# Oxide capacitance from accumulation readings: a worked problem

The largest capacitance of a gate stack in accumulation is smaller than the oxide capacitance $C_\text{ox}$, because the accumulation layer is a finite capacitance in series with the oxide. This page derives a formula that removes the series term without knowledge of the flat-band voltage or the doping, and applies it to five readings.

**Conventions.** All capacitances and charges are per gate area. $q>0$ is the elementary charge and $v_T=kT/q$ the thermal voltage. The potential $\psi$ is zero in the neutral semiconductor, $\psi_s>0$ is its value at the silicon surface, and $u=\psi_s/v_T$. $Q_s<0$ is the semiconductor charge.

## Problem

A metal gate lies on a model Al₂O₃ film of thickness $t=$ 10 nm on n-type silicon at 400 K. In accumulation the capacitance $C$ is read at five gate voltages $V_G$. The readings are made up for this exercise.

| No. | $V_G$ (V) | $C$ (µF/cm²) |
|---|---|---|
| 1 | 0.60 | 0.55795 |
| 2 | 0.62 | 0.57208 |
| 3 | 0.64 | 0.58494 |
| 4 | 0.66 | 0.59665 |
| 5 | 0.68 | 0.60734 |

Further data:

- Relative permittivity of silicon: 11.7 (compiled value at 300 K, Ioffe Institute), adopted here at the temperature of the problem as a model premise.
- Assumed donor density: $N_D=$ 10¹⁵ cm⁻³, fully ionized.
- Assumed effective density of states of the conduction band: $N_c=$ 4 × 10¹⁹ cm⁻³.
- Reading error: at most 5 pF/cm² in each capacitance.
- Temperature error: at most 5 K.

Tasks:

1. Derive a relation between $C$, its slope and $C_\text{ox}$.
2. Evaluate it at readings 2, 3 and 4.
3. Remove the error of the finite voltage step, and find the relative permittivity of the film.
4. Find the surface electron density and the flat-band voltage.
5. Estimate the effect of reading errors, temperature error, doping and degeneracy.

**Premises.** The electrons form a classical gas with Boltzmann statistics, and holes contribute no charge. The gate is an ideal metal. Oxide charge and interface charge stay constant along the sweep, and no current flows through the oxide. The reading is the differential capacitance $C=d|Q_s|/dV_G$.

## Solution

### 1. The formula

**Charge of the accumulation layer.** With $n=N_D e^{\psi/v_T}$ and depth $z$, Poisson's equation reads

$$\frac{d^2\psi}{dz^2}=\frac{qN_D}{\varepsilon_s}\left(e^{\psi/v_T}-1\right).$$

Multiply by $2\,d\psi/dz$ and integrate from the bulk, where potential and field vanish, to the surface. Gauss's law, $|Q_s|=\varepsilon_s|d\psi/dz|_s$, then gives

$$Q_s^2=2\varepsilon_s kTN_D\left(e^{u}-1-u\right).$$

In strong accumulation $e^u\gg 1+u$, so that

$$|Q_s|=\sqrt{2\varepsilon_s kTN_D}\;e^{\psi_s/(2v_T)} .$$

**Capacitance of the layer.** Differentiation with respect to $\psi_s$ reproduces the exponential with a factor $1/(2v_T)$:

$$C_s=\frac{d|Q_s|}{d\psi_s}=\frac{|Q_s|}{2v_T}=\frac{q|Q_s|}{2kT}.$$

**Series connection.** The gate voltage divides between silicon and oxide,

$$V_G-V_\text{FB}=\psi_s+\frac{|Q_s|}{C_\text{ox}} ,$$

where $V_\text{FB}$ contains the work-function difference and the constant charges. Its derivative with respect to $|Q_s|$ is

$$\frac1C=\frac1{C_\text{ox}}+X,\qquad X\equiv\frac1{C_s}=\frac{2v_T}{|Q_s|}.$$

**Elimination of the charge.** $C_\text{ox}$ is constant, so the voltage dependence of $1/C$ is that of $X$. With $d|Q_s|/dV_G=C$,

$$\frac{d}{dV_G}\frac1C=-\frac{2v_T}{Q_s^2}\,C=-\frac{X^2C}{2v_T}.$$

Since $d(C^{-2})=2C^{-1}\,d(C^{-1})$, the factor $C$ cancels:

$$\frac{d(C^{-2})}{dV_G}=-\frac{X^2}{v_T}.$$

Solving for $X>0$ and inserting it in the series formula gives the result:

$$\boxed{\;\frac1C=\frac1{C_\text{ox}}+\sqrt{\frac{kT}{q}\left|\frac{d(C^{-2})}{dV_G}\right|}\;}$$

Neither $V_\text{FB}$, $N_D$ nor $\varepsilon_s$ appears. In a plot of $1/C$ against the square root, the model gives a line of slope 1 whose intercept is $1/C_\text{ox}$. Because the slope is known, each point of the line yields an intercept by itself.

### 2. Evaluation with difference quotients

The thermal voltage is $v_T=$ 34.47 mV. For reading 3, the derivative is replaced by the quotient formed from its neighbours, readings 2 and 4:

$$\left|\frac{d(C^{-2})}{dV_G}\right|\approx\frac{C_2^{-2}-C_4^{-2}}{V_4-V_2}.$$

The steps with units are:

- $C_2^{-2}=$ 3.0555 cm⁴/µF² and $C_4^{-2}=$ 2.8091 cm⁴/µF².
- Their difference, divided by 0.040 V, is 6.162 cm⁴/(µF² V).
- Multiplication by $v_T$ cancels the volt. The square root is $Y_3=$ 0.4609 cm²/µF.
- The reading itself gives $1/C_3=$ 1.7096 cm²/µF.
- The intercept is $1/C_3-Y_3=$ 1.2487 cm²/µF, and its reciprocal is 0.8008 µF/cm².

Here $Y$ denotes the value of the square root obtained from the readings. Readings 2 and 4 are treated in the same way, each with its own neighbours:

| No. | $1/C$ (cm²/µF) | Slope of $C^{-2}$, magnitude (cm⁴/(µF² V)) | $Y$ (cm²/µF) | $C_\text{ox}$ (µF/cm²) |
|---|---|---|---|---|
| 2 | 1.7480 | 7.240 | 0.4996 | 0.8010 |
| 3 | 1.7096 | 6.162 | 0.4609 | 0.8008 |
| 4 | 1.6760 | 5.290 | 0.4270 | 0.8006 |

The values of $C_\text{ox}$ fall slightly from row to row. The next step finds the direction of the error made by the difference quotient.

### 3. The finite voltage step removed

**Sign of the error.** The quotient is the average of $X^2/v_T$ over the interval between the neighbours. From the differential relations above,

$$\frac{d(X^2)}{dV_G}=-\frac{1}{v_T}\,\frac{X^3}{1/C_\text{ox}+X}.$$

The fraction $X^3/(1/C_\text{ox}+X)$ grows with $X$, and $X$ falls with $V_G$. The derivative of $X^2$ therefore rises with $V_G$, which makes $X^2$ a convex function of voltage. The average of a convex function over a symmetric interval is at least its value at the centre. The quotient thus overestimates $X$, and the resulting $C_\text{ox}$ is too large.

**Integrated form.** Write $b=1/C_\text{ox}$, so that $C^{-2}=(b+X)^2$. The slope relation becomes

$$dV_G=-2v_T\,\frac{b+X}{X^2}\,dX .$$

Integration between readings 1 and 5 gives

$$V_5-V_1=2v_T\left[\ln\frac{X_1}{X_5}+b\left(\frac1{X_5}-\frac1{X_1}\right)\right],\qquad X_i=\frac1{C_i}-b .$$

This equation contains no difference quotient, and $b$ is its one unknown. The derivative of the bracket with respect to $b$ is

$$2\left(\frac1{X_5}-\frac1{X_1}\right)+b\left(\frac1{X_5^2}-\frac1{X_1^2}\right),$$

which is positive because $X_5<X_1$. There is consequently at most one root with $0<b<1/C_5$. The numerical solution is

$b=$ 1.2500 cm²/µF, hence $C_\text{ox}=$ 0.8000 µF/cm².

All three values in the table lie above this one, in agreement with the sign just derived. The largest excess is 0.13 %.

$Y$ is the variable against which the figure shows $1/C$, with the line $1/C=b+Y$ drawn for the fixed value $b=$ 1.2500 cm²/µF and the points of readings 2, 3 and 4 evaluated at 400 K. The points lie close to the line of slope 1, which meets the level $1/C_\text{ox}$ at $Y=0$, well below all three readings of $1/C$.

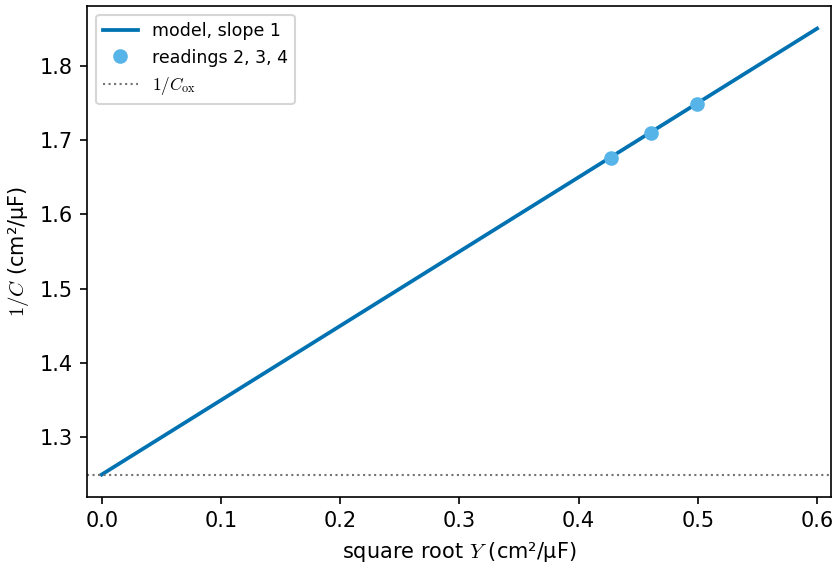

**Check with unused readings.** Readings 2, 3 and 4 did not enter the root. With $r=|Q_s|/|Q_{s,1}|$, the voltage equation and the series formula predict them:

$$\ln r+\frac{b}{X_1}(r-1)=\frac{V_G-V_1}{2v_T},\qquad \frac1C=b+\frac{X_1}{r}.$$

| No. | Predicted $C$ (µF/cm²) | Read $C$ (µF/cm²) |
|---|---|---|
| 2 | 0.57208 | 0.57208 |
| 3 | 0.58494 | 0.58494 |
| 4 | 0.59665 | 0.59665 |

**Permittivity.** A uniform film obeys $C_\text{ox}=\varepsilon_0\kappa/t$, so

$$\kappa=\frac{C_\text{ox}\,t}{\varepsilon_0}.$$

The result for the model film is $\kappa=$ 9.04. If the largest reading, $C_5$, were taken for the oxide capacitance, the same formula would give 6.86. That value is too low by 24.1 %.

### 4. Electron density and flat-band voltage

With $C_\text{ox}$ known, the charge follows from $|Q_s|=2v_T/X$. At readings 1 and 5 the sheet densities $|Q_s|/q$ are 7.94 × 10¹¹ cm⁻² and 1.09 × 10¹² cm⁻².

In strong accumulation the surface density is $n_s=N_De^u$, and the charge formula becomes

$$n_s=\frac{Q_s^2}{2\varepsilon_s kT}.$$

This gives 1.41 × 10¹⁸ cm⁻³ at reading 1 and 2.64 × 10¹⁸ cm⁻³ at reading 5. Both densities lie between the assumed $N_D$ and the assumed $N_c$: the smaller is 1410 times $N_D$, and the larger is 0.066 times $N_c$.

The flat-band voltage, which dropped out of the extraction, can now be found. At reading 3,

$$V_\text{FB}=V_3-v_T\ln\frac{n_{s,3}}{N_D}-\frac{|Q_{s,3}|}{C_\text{ox}} .$$

The band bending takes 0.261 V and the oxide takes 0.188 V, which leaves $V_\text{FB}=$ 0.191 V. Unlike $C_\text{ox}$, this value depends on the assumed doping.

### 5. Errors

**Reading errors.** For the difference form at reading 3, let each of $C_2$, $C_3$ and $C_4$ be wrong by at most $\delta C$. To first order, the largest error of the intercept is

$$\delta b=\frac{\delta C}{C_3^2}+\frac{v_T}{Y_3(V_4-V_2)}\left(\frac1{C_2^3}+\frac1{C_4^3}\right)\delta C .$$

The first term comes from $1/C_3$ and the second from the slope. For the stated $\delta C$ the second term is 6.4 times the first. The relative error of $C_\text{ox}$ is $C_\text{ox}\,\delta b$, which amounts to 0.0087 %. A smaller voltage step reduces the error of the quotient, but it increases the second term through $V_4-V_2$ in the denominator.

**Temperature error.** At fixed readings $Y$ is proportional to $\sqrt T$. A temperature entered too high by $\delta T$ therefore raises $C_\text{ox}$ by the relative amount

$$\frac{\delta C_\text{ox}}{C_\text{ox}}=C_\text{ox}\,Y\,\frac{\delta T}{2T}$$

to first order. For the stated $\delta T$ this is 0.23 %.

**Doping and degeneracy.** Both corrections fit the form $Q_s^2=K\,G(u)$ with constant $K$. The relation $v_T|d(C^{-2})/dV_G|=-2v_T\,dC_s^{-1}/d|Q_s|$ still holds, because it rests on the series connection alone. Inserting $C_s=v_T^{-1}\,d|Q_s|/du$ gives the square root in the boxed formula as $\lambda/C_s$, with

$$\lambda^2=\frac{2G''}{G'}-\frac{G'}{G}.$$

For $G=e^u$ this is 1, as required. In general the boxed formula returns $1/C_\text{ox}+(1-\lambda)/C_s$ as its intercept. A value $\lambda<1$ makes the extracted $C_\text{ox}$ too small.

- *Doping.* The full Boltzmann charge has $G=e^u-1-u$ and $K=2\varepsilon_skTN_D$. At the charge of reading 1, $1-\lambda=$ 0.0019. The intercept is then too large by 0.081 % of $1/C_\text{ox}$.
- *Degeneracy.* Let $F_j(\eta)$ be the Fermi–Dirac integral with prefactor $1/\Gamma(j+1)$, so that $F_j'=F_{j-1}$. Here $\eta$ is the Fermi energy above the conduction-band edge at the surface, divided by $kT$. For a parabolic band $n_s=N_cF_{1/2}(\eta)$. With the donor charge and the bulk value of $F_{3/2}$ dropped, the Poisson integral gives $G=F_{3/2}(\eta)$ and $K=2\varepsilon_skTN_c$. Hence

$$\lambda^2=\frac{2F_{-1/2}(\eta)}{F_{1/2}(\eta)}-\frac{F_{1/2}(\eta)}{F_{3/2}(\eta)} .$$

At the charge of reading 5, $1-\lambda=$ 0.017, and the intercept is too large by 0.54 % of $1/C_\text{ox}$.

For the assumed $N_D$ and $N_c$, both shifts are below 1 % of $1/C_\text{ox}$. The doping shift was evaluated at the lowest charge of the set and the degeneracy shift at the highest.

## Answer

The integrated form of the boxed relation gives $C_\text{ox}=$ 0.800 µF/cm² and $\kappa=$ 9.04 for the 10 nm model film. The difference form at reading 3 gives 0.801 µF/cm².